**Student:** The inner spacers in a nanosheet stack separate the gate from the source and drain. A thicker spacer means less capacitance. So why not make it as thick as possible?

**Lecturer:** Because the same thickness sets a length of silicon that the current must cross. Call it the underlap $x$: the distance, on each side, from the gate edge to the source or drain. Let me state the premises.

1. A transistor acts as a linear resistor $R$ and charges a load $C$, namely the gate of an identical transistor plus its wire. The driver's own capacitance is left out of the model.
2. The gate length is fixed, and both transistors have the same $x$ on both sides.
3. The resistance is $R(x)=R_0+rx$. The constant $R_0$ holds the channel and the contacts.
4. The capacitance is $C(x)=C_0+c/x$. The constant $C_0$ holds the gate-to-channel capacitance, the wire and whatever else does not depend on $x$.
5. $R_0$, $r$, $C_0$ and $c$ are positive and independent of $x$, and $x>0$.

**Student:** You have just declared the forms of $R$ and $C$. Where do $r$ and $c$ come from?

**Lecturer:** From the geometry. Take $N$ identical sheets of width $W$ and thickness $t$, with uniform resistivity $\rho$ in the underlap and uniform current density. One underlap in one sheet has resistance $\rho x/(Wt)$. The $N$ sheets are in parallel, and the source and drain underlaps are in series, so

$$r=\frac{2\rho}{NWt}.$$

For the capacitance, let there be $N$ inner spacers on each side, each facing a strip of gate of height $h$ and width $W$. Treat each as a parallel-plate capacitor filled with a dielectric of relative permittivity $\kappa$. Its capacitance is $\varepsilon_0\kappa Wh/x$. The source and drain of the load transistor are held at fixed potentials, so the capacitances on the two sides add:

$$c=2N\varepsilon_0\kappa Wh.$$

Thus $r$ is a resistance per length, and $c$ is a capacitance times a length.

**Student:** And why minimise the product $RC$? A delay is a time to reach some voltage.

**Lecturer:** With a constant $R$ and $C$, the distance of the load voltage from its final value decays as $e^{-T/(RC)}$, where $T$ is the time since the step. Half the swing is reached at $T=RC\ln 2$. Another fixed fraction changes the factor $\ln 2$, but that factor does not contain $x$. The best $x$ is therefore the one that minimises $\tau(x)=R(x)C(x)$. Multiply out:

$$\tau(x)=(R_0+rx)\left(C_0+\frac{c}{x}\right)=R_0C_0+rc+rC_0x+\frac{R_0c}{x}.$$

Here is the answer to your first question. As $x\to\infty$ the third term grows without bound, and as $x\to0$ the fourth does. Neither extreme can be best.

**Student:** Then I set the derivative to zero. But that might give a maximum, or a minimum that is merely local.

**Lecturer:** So let us complete a square, which settles both doubts. Define

$$x_*=\sqrt{\frac{R_0c}{rC_0}},\qquad\text{so that}\qquad R_0c=rC_0x_*^2.$$

Substitute this in the fourth term. The two terms that depend on $x$ become

$$rC_0x+\frac{R_0c}{x}=rC_0\,\frac{x^2+x_*^2}{x}=2rC_0x_*+\frac{rC_0(x-x_*)^2}{x}.$$

The last step uses $x^2+x_*^2=(x-x_*)^2+2xx_*$. Next, from the definition of $x_*$,

$$rC_0x_*=\sqrt{r^2C_0^2\,\frac{R_0c}{rC_0}}=\sqrt{R_0C_0\,rc}.$$

Put everything together:

$$\tau(x)=R_0C_0+rc+2\sqrt{R_0C_0\,rc}+\frac{rC_0(x-x_*)^2}{x}.$$

The first three terms form a perfect square, so

$$\boxed{\tau(x)=\left(\sqrt{R_0C_0}+\sqrt{rc}\right)^2+\frac{rC_0(x-x_*)^2}{x}}$$

For $x>0$ the last term is never negative, and it vanishes at $x=x_*$ alone. Hence $x_*$ is the one global minimum, and

$$\tau_{\min}=\left(\sqrt{R_0C_0}+\sqrt{rc}\right)^2.$$

**Student:** I would have guessed that the optimum makes the underlap resistance equal to the rest, $rx=R_0$.

**Lecturer:** Test the guess against the result. At $x_*$,

$$\frac{rx_*}{R_0}=\sqrt{\frac{rc}{R_0C_0}},\qquad \frac{c/x_*}{C_0}=\sqrt{\frac{rc}{R_0C_0}}.$$

What balances is the fractional increase of $R$ and the fractional increase of $C$. Call this common fraction $f$. Then $R=R_0(1+f)$, $C=C_0(1+f)$ and $\tau_{\min}=R_0C_0(1+f)^2$. Your guess requires $f=1$, which holds if and only if $rc=R_0C_0$.

**Student:** Suppose I improve the contacts, so that $R_0$ falls. I now have resistance to spare, so I should lengthen the underlap.

**Lecturer:** The formula says the opposite: $x_*\propto\sqrt{R_0}$. The spacer capacitance costs a time $R_0c/x$, which has become smaller. The underlap resistance costs $rC_0x$, which has not changed. The balance moves towards a shorter underlap. If $R_0$ falls to a quarter, $x_*$ falls to half. The minimum delay falls too, because $\tau_{\min}$ increases with $R_0$.

**Student:** And if I add sheets to the stack? Each one brings more spacer capacitance.

**Lecturer:** It also brings another conducting path. Insert the geometry:

$$x_*^2=\frac{R_0}{C_0}\,\frac{\varepsilon_0\kappa N^2W^2ht}{\rho},\qquad rc=\frac{4\rho\varepsilon_0\kappa h}{t}.$$

The product $rc$ contains neither $N$ nor $W$. Suppose all of $R_0$ and $C_0$ belongs to the sheets, so that $R_0=R_1/N$ and $C_0=NC_1$, with $R_1$ and $C_1$ fixed. Then $R_0/C_0\propto1/N^2$, and $N$ cancels from $x_*$. It cancels from $R_0C_0$ as well, so $\tau_{\min}$ stays the same.

Now add a fixed wire capacitance $C_w$, so that $C_0=NC_1+C_w$. Then

$$x_*^2=\frac{R_1\varepsilon_0\kappa W^2ht}{\rho\,(C_1+C_w/N)},$$

and the best underlap grows with $N$.

**Student:** What if the process cannot make a spacer as thin as $x_*$?

**Lecturer:** Look at the slope:

$$\frac{d\tau}{dx}=rC_0-\frac{R_0c}{x^2}=rC_0\left(1-\frac{x_*^2}{x^2}\right).$$

It is negative below $x_*$ and positive above. If the smallest available $x$ exceeds $x_*$, that smallest value is the best choice.

**Student:** Suppose I can reach $x_*$, but the etch varies. On which side should I prefer to miss?

**Lecturer:** It depends on how you measure the miss. Set $x=\lambda x_*$ with $\lambda>0$. The excess delay becomes

$$\tau-\tau_{\min}=\sqrt{R_0C_0\,rc}\left(\lambda+\frac1\lambda-2\right).$$

Exchanging $\lambda$ and $1/\lambda$ changes nothing, so half the optimum costs as much as twice the optimum. For a miss by equal lengths $\pm\delta$, with $0<\delta<x_*$, the excess is $rC_0\delta^2/(x_*\pm\delta)$. The denominator is smaller on the thin side, so the thin miss costs more.

**Student:** Now give me numbers for silicon sheets with SiOCN spacers.

**Lecturer:** I will give you a model stack of that kind. Its given dimensions are $N$ = 3 sheets, $W$ = 30 nm, $t$ = 5 nm and $h$ = 10 nm. The electrical parameters are all assumed:

- resistivity of the doped silicon underlap, $\rho$ = 0.001 Ω cm;
- relative permittivity of the SiOCN spacer, $\kappa$ = 4.5;
- fixed resistance, $R_0$ = 3000 Ω;
- fixed capacitance, $C_0$ = 0.2 fF.

The geometric formulas give $r$ = 44.4 Ω/nm and $c$ = 0.0717 fF nm. Therefore

$x_*$ = 4.92 nm.

The two time constants in the result are $R_0C_0$ = 0.600 ps and $rc$ = 0.00319 ps. They give

$\tau_{\min}$ = 0.6907 ps.

The delay from the underlap resistance, $rC_0x$, is compared here with the delay from the spacer capacitance, $R_0c/x$, as $x$ varies and $R_0$, $r$, $C_0$ and $c$ keep the values above. The two curves cross at $x_*$, and there their sum is smallest. The rest of $\tau$, $R_0C_0+rc$, does not depend on $x$, so the whole delay has its minimum $\tau_{\min}$ at the same underlap.

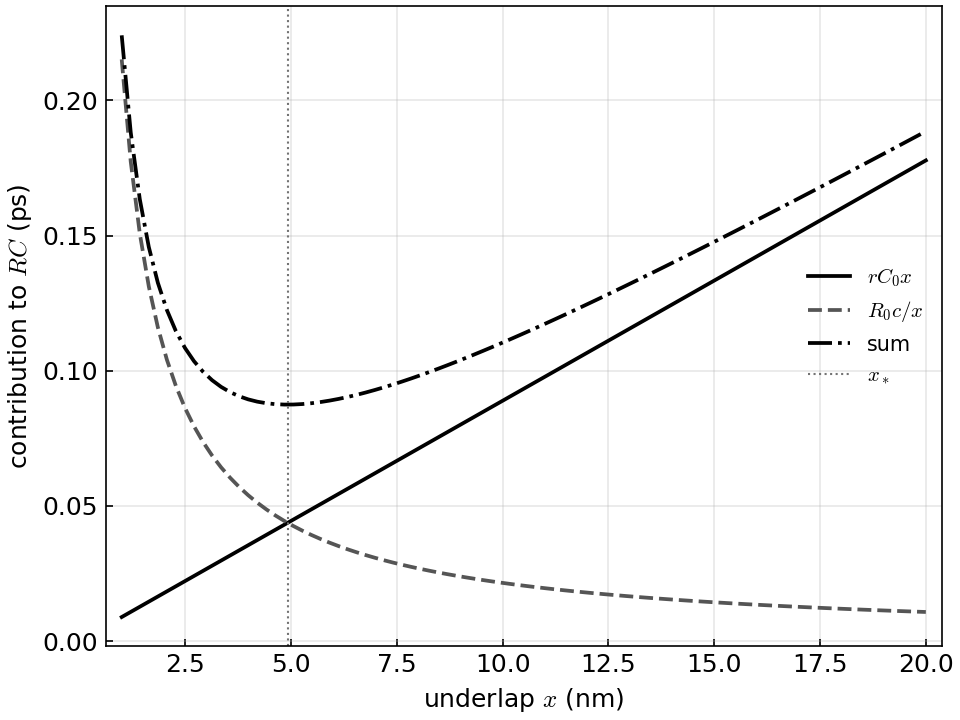

**Student:** Let me check that by multiplying $R$ and $C$ directly, at half the optimum, at the optimum and at twice the optimum.

**Lecturer:** Here are the products:

| Underlap | $x$ (nm) | $R$ (Ω) | $C$ (fF) | $RC$ (ps) |
|---|---|---|---|---|
| $x_*/2$ | 2.46 | 3109 | 0.2292 | 0.7125 |
| $x_*$ | 4.92 | 3219 | 0.2146 | 0.6907 |
| $2x_*$ | 9.84 | 3437 | 0.2073 | 0.7125 |

**Student:** The first and last delays agree, although their resistances and capacitances differ.

**Lecturer:** As the $\lambda$ formula requires. Both exceed the minimum by $\frac12\sqrt{R_0C_0\,rc}$, which is 3.17 percent of $\tau_{\min}$ here. At the optimum, $R$ and $C$ each exceed their fixed parts by the same 7.29 percent. These values belong to the model with its assumed parameters. For another stack, insert its own $R_0$, $r$, $C_0$ and $c$ in

$$x_*=\sqrt{\frac{R_0c}{rC_0}},\qquad \tau_{\min}=\left(\sqrt{R_0C_0}+\sqrt{rc}\right)^2.$$